# Solution key: write-pulse parameters of a Co/Ni spin valve

## Problem and data

A perpendicular Co/Ni free layer in an all-metal spin valve is treated as a single macrospin at angle $\theta$ to its easy axis $+\hat z$. A transverse field sets the starting angle $\theta_0$ and is removed as a current step $I$ begins. The time $t$ at which the layer reaches $\theta_1$ is read from the resistance signal. The readings and device data are made up for this exercise and rounded.

| $I$ (mA) | $t$ (ns) | $It$ (pC) |
|---|---|---|
| 0.400 | 3.29 | 1.32 |
| 0.500 | 2.04 | 1.02 |
| 0.600 | 1.41 | 0.846 |
| 0.800 | 0.920 | 0.736 |
| 1 | 0.660 | 0.660 |

- Each time has an independent relative standard error $\rho$ = 2 %.
- $\theta_0$ = 0.02 rad, with a standard error of 0.001 rad common to all readings; $\theta_1$ = 0.2 rad.
- Magnetic moment $M_sV$ = 3.8 × 10⁻¹⁸ A m²; anisotropy field $B_K=\mu_0H_K$ = 0.3 T; resistance $R$ = 4 Ω.
- The g-factor is assumed to be 2, so $\gamma=g\mu_B/\hbar$.

Currents, $\theta_1$, $M_sV$, $B_K$, $g$ and $R$ are taken as free of error. Find the critical current $I_{c0}$, the spin-torque efficiency $\eta$, the damping $\alpha$, and the pulse of least Joule energy given by the constant-excess-charge rule. Give standard errors.

## (a) Equation of motion (4 marks)

Let $I>0$ denote the current direction that drives the magnetisation towards $-\hat z$. Each electron transfers angular momentum $\hbar\eta/2$ times $\sin\theta$, with $\eta$ independent of angle. Thermal fields during the pulse are left out of the model. With $\omega_K=\gamma B_K$ and $\hat s=-\hat z$,

$$\dot{\mathbf m}=-\omega_K(\mathbf m\cdot\hat z)\,\mathbf m\times\hat z+\alpha\,\mathbf m\times\dot{\mathbf m}-a\,\mathbf m\times(\mathbf m\times\hat s),\qquad a=\frac{\gamma\hbar\eta I}{2eM_sV}.$$

The polar component, after elimination of the azimuthal velocity, is

$$(1+\alpha^2)\,\dot\theta=\sin\theta\,(a-\alpha\omega_K\cos\theta).$$

The state $\theta=0$ becomes unstable at $a=\alpha\omega_K$, hence

$$I_{c0}=\frac{2e\,\alpha B_K M_sV}{\hbar\eta}.$$

Drop $\alpha^2$ against 1 and define the charge $q_1=2eM_sV/(\gamma\hbar\eta)$. Then $\alpha\omega_K=I_{c0}/q_1$ and

$$\dot\theta=\frac{\sin\theta}{q_1}\,(I-I_{c0}\cos\theta).$$

## (b) Constant excess charge (3 marks)

Set $\cos\theta=1$ in the bracket. Since $d\ln\tan(\theta/2)/d\theta=1/\sin\theta$, integration from $\theta_0$ to $\theta_1$ gives

$$(I-I_{c0})\,t=Q_1,\qquad Q_1=q_1G,\qquad G=\ln\frac{\tan(\theta_1/2)}{\tan(\theta_0/2)}.$$

The excess charge is the same for every current, and the readings obey a straight line:

$$It=I_{c0}\,t+Q_1.$$

The slope is the critical current and the intercept is the excess charge.

## (c) Fit (4 marks)

If a reading is $t_k(1+\varepsilon_k)$, its excess charge is $Q_1(1+\varepsilon_k)$. The scatter about the line is therefore $\rho Q_1$ at every current, and unweighted least squares applies. With $S=\sum_k(t_k-\bar t)^2$ and $n=5$,

$$I_{c0}=\frac1S\sum_k(t_k-\bar t)\,I_kt_k,\qquad Q_1=\overline{It}-I_{c0}\,\bar t.$$

The results are $I_{c0}$ = 0.249 mA and $Q_1$ = 0.501 pC. The squared residuals divided by $(\rho Q_1)^2$ sum to 2.4; to first order in the errors, the expected sum is $n-2=3$.

The replacement of $\cos\theta$ by 1 lengthens the calculated time. At the lowest current the full integral is shorter by 0.70 %, which is less than $\rho$. The relative difference falls with rising $I$, because $(I-I_{c0})/(I-I_{c0}\cos\theta)$ rises towards 1.

## (d) Efficiency and damping (3 marks)

From $q_1=Q_1/G$,

$$\eta=\frac{2eM_sV\,G}{\gamma\hbar Q_1},\qquad \alpha=\frac{I_{c0}\,G}{\gamma B_KQ_1}.$$

With $G$ = 2.31, these give $\eta$ = 0.302 and $\alpha$ = 0.0217. The dropped term is $\alpha^2$ = 4.7 × 10⁻⁴.

## (e) Energy-optimal write pulse (4 marks)

A write pulse must carry the layer from $\theta_0$ past $\pi/2$. Beyond $\pi/2$ the damping term drives it on to $\theta=\pi$ without current. The step $\cos\theta\to1$ underestimates $\dot\theta$ on the way, so a pulse is sufficient if

$$(I-I_{c0})\,t=Q,\qquad Q=q_1\Lambda,\qquad \Lambda=\ln\cot\frac{\theta_0}{2}.$$

For $\theta_0\to0$, $\Lambda$ tends to $\ln(2/\theta_0)$. Under this rule and with constant $R$,

$$E=RI^2t=\frac{RQI^2}{I-I_{c0}},\qquad \frac{dE}{dI}=\frac{RQ\,I\,(I-2I_{c0})}{(I-I_{c0})^2}.$$

The derivative changes from negative to positive at $I=2I_{c0}$. The minimum is

$$E_{\min}=4RI_{c0}Q,\qquad t=\frac{Q}{I_{c0}}.$$

Here $Q$ = 1.00 pC, so the pulse has $I$ = 0.498 mA, $t$ = 4.02 ns and $E_{\min}$ = 3.99 fJ.

## (f) Propagation of errors (5 marks)

To first order in $\varepsilon_k$, the fit responds as

$$\delta I_{c0}=\frac{Q_1}{S}\sum_k(t_k-\bar t)\varepsilon_k,\qquad \delta Q_1=Q_1\sum_k\left[\frac1n-\frac{\bar t\,(t_k-\bar t)}{S}\right]\varepsilon_k.$$

Averaging the squares and the product gives

$$\sigma_I^2=\frac{\rho^2Q_1^2}{S},\qquad \sigma_Q^2=\rho^2Q_1^2\left(\frac1n+\frac{\bar t^2}{S}\right),\qquad \mathrm{cov}(I_{c0},Q_1)=-\frac{\rho^2Q_1^2\,\bar t}{S}.$$

Write $x=\sigma_I/I_{c0}$, $y=\sigma_Q/Q_1$, $c=\mathrm{cov}(I_{c0},Q_1)/(I_{c0}Q_1)$ and $z=\sigma_{\theta_0}/\sin\theta_0$. Both $G$ and $\Lambda$ have the derivative $-1/\sin\theta_0$ with respect to $\theta_0$. Since $E_{\min}=4RI_{c0}Q_1\Lambda/G$, the relative variances are

$$\left(\frac{\sigma_\eta}{\eta}\right)^2=y^2+\frac{z^2}{G^2},\qquad \left(\frac{\sigma_\alpha}{\alpha}\right)^2=x^2+y^2-2c+\frac{z^2}{G^2},$$

$$\left(\frac{\sigma_E}{E_{\min}}\right)^2=x^2+y^2+2c+z^2\left(\frac1G-\frac1\Lambda\right)^2.$$

Because $c<0$, timing errors partly cancel in the product $I_{c0}Q_1$, which sets the energy, and reinforce each other in the ratio $I_{c0}/Q_1$, which sets the damping.

| Quantity | Value | Standard error |
|---|---|---|
| $I_{c0}$ (mA) | 0.249 | 0.0048 |
| $Q_1$ (pC) | 0.501 | 0.0091 |
| $\eta$ | 0.302 | 0.0085 |
| $\alpha$ | 0.0217 | 9.1 × 10⁻⁴ |
| $E_{\min}$ (fJ) | 3.99 | 0.058 |

## (g) Check against the full angular equation (3 marks)

Keep $\cos\theta$ in the bracket, and let $i=I/I_{c0}$ and $u_0=\cos\theta_0$. The time to reach $\pi/2$ is $(q_1/I_{c0})F(i)$ with

$$F(i)=\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sin\theta\,(i-\cos\theta)}=-\frac{\ln(1-u_0)}{2(i-1)}+\frac{\ln(1+u_0)}{2(i+1)}+\frac{\ln(1-u_0/i)}{i^2-1}.$$

The energy up to the crossing is $RI_{c0}q_1\,i^2F(i)$. At $i=2$ it equals 3.59 fJ. Its numerical minimum lies at $i$ = 1.84, where it equals 3.56 fJ. Thus $4RI_{c0}Q$ is the least energy under the sufficient constant-charge rule, and it lies above the minimum of the full equation with the same parameters.

The constant-charge rule asks for more energy than the full angular equation at every current shown, and the gap narrows as the current rises. Both energies are plotted against $i=I/I_{c0}$ with the fitted $I_{c0}$ and $q_1$, $\theta_0$ = 0.02 rad and $R$ = 4 Ω held fixed. The vertical lines mark the two minima, at $i=2$ for the rule and $i$ = 1.84 for the full equation.

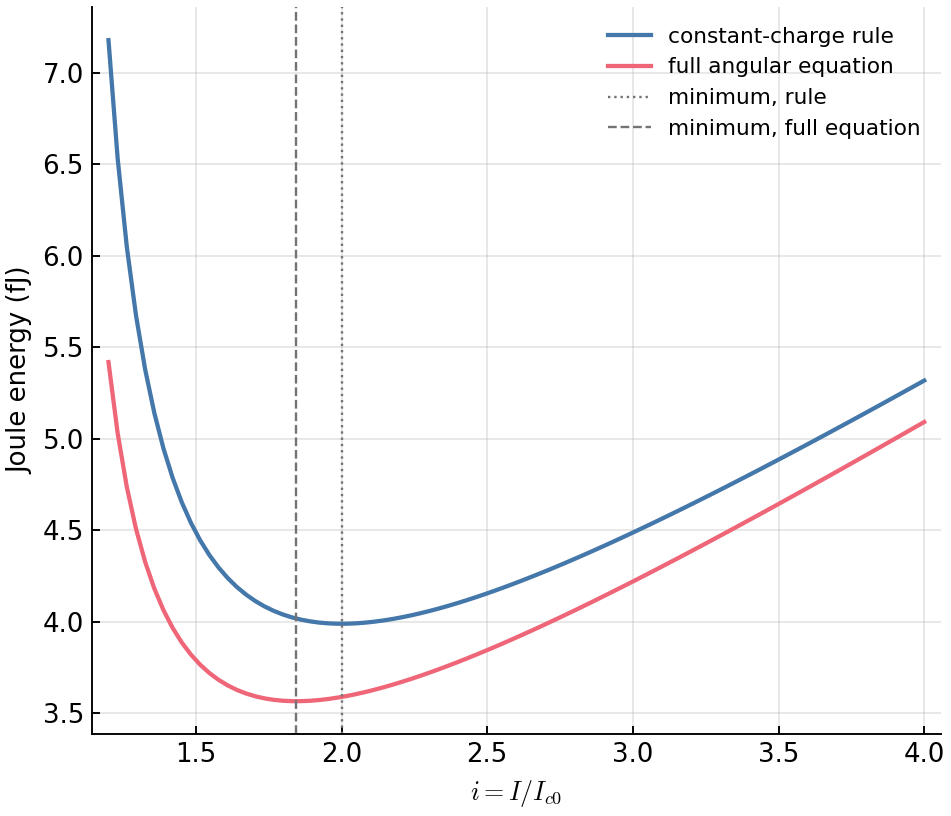

